# Occupied weight and pair-removal strength for two pairs on four levels

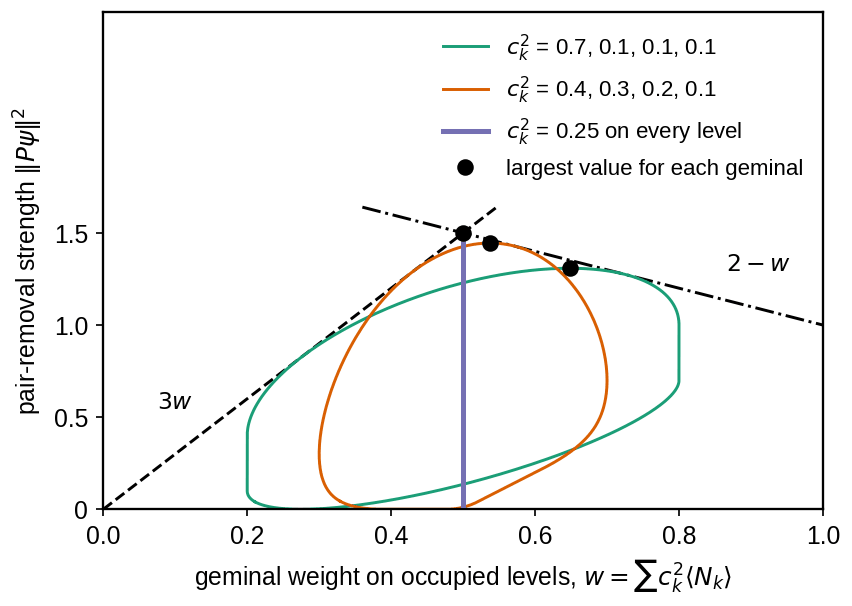

Two fermion pairs share four levels, and each level is either empty or holds one pair. A pair wave function, or geminal, gives level $k$ the weight $c_k^2$. For each of three geminals, the figure shows what normalized, fully paired states $\psi$ can reach. The teal and orange outlines, obtained by diagonalizing small matrices, enclose the possible points. For equal weights the region shrinks to the purple line.

The two axes ask different things of the same state. The horizontal one needs only the mean pair number $\langle N_k\rangle$ on each level. The vertical one needs the state left after $P=\sum_k c_k b_k$ has acted, where $b_k$ removes a pair from level $k$. Expanding the squared norm connects them:

$$\|P\psi\|^2 = w + \sum_{k\neq l} c_k c_l\,\langle b_k^\dagger b_l\rangle .$$

The last sum is interference between different configurations, so subtracting one axis reading from the other measures it. The readings below are good to about 0.01 in $w$ and 0.02 in strength.

| Place on the figure | $w$ | Strength | Strength − $w$ |
|---|---:|---:|---:|
| Teal curve, black dot | 0.65 | 1.31 | 0.66 |
| Orange curve, black dot | 0.54 | 1.45 | 0.91 |
| Teal right edge, upper end | 0.80 | 1.00 | 0.20 |
| Teal right edge, lower end | 0.80 | 0.70 | −0.10 |

**The dots differ more than their heights do.** From the teal dot to the orange one, the strength rises by 0.14, but the interference rises by 0.25. The drop in occupied weight hides the rest. Now read the height of the purple line's dot and subtract its $w$: interference supplies two thirds of the strength there, against about half at the teal dot.

**The vertical edge isolates the interference.** Along the teal curve's right side, $w$ stays fixed while the strength changes. Three configurations share this $w$: each has a pair on the level of weight 0.7 and the other pair on one of the three levels of weight 0.1.

Removing the pair from the heavy level leaves three distinguishable results, which contribute 0.7 in total whatever the signs. Removing the other pair always leaves the same result, so those three amplitudes add before they are squared. With equal amplitudes of the same sign they give

$$\left(3\times\sqrt{0.1}\times\frac{1}{\sqrt3}\right)^2=0.3,$$

and with amplitudes that sum to zero they give nothing. The ends of the edge therefore lie at $0.7+0.3$ and $0.7+0$. The lower end reads off the weight of the heavy level, and the length of the edge is three times the weight of a light one.

**The largest enhancement is not the largest strength.** Dividing the two readings gives a strength of about $2w$ at the teal dot. The dashed line marks the ceiling, $3w$: once a pair has been removed, the remaining pair leaves three levels from which the removed one could have come, so at most three amplitudes can add.

Follow the teal curve up its left side to where it touches that line. The full factor of three is reached there, but at a small $w$. Between the contact and the dot, the factor falls from three to two while $w$ more than doubles, so their product still grows.

That growth has its own limit. Geminal weight on a level held by the other pair is unavailable for the removed one, and this blocking gives the falling line $2-w$. To the left of the crossing the dashed line is the lower ceiling; to the right, the falling line is. The height of the crossing therefore limits the strength for every geminal in this four-level system. With equal weights, $w$ cannot move from the crossing's position, and the state that adds all its amplitudes in step reaches that height.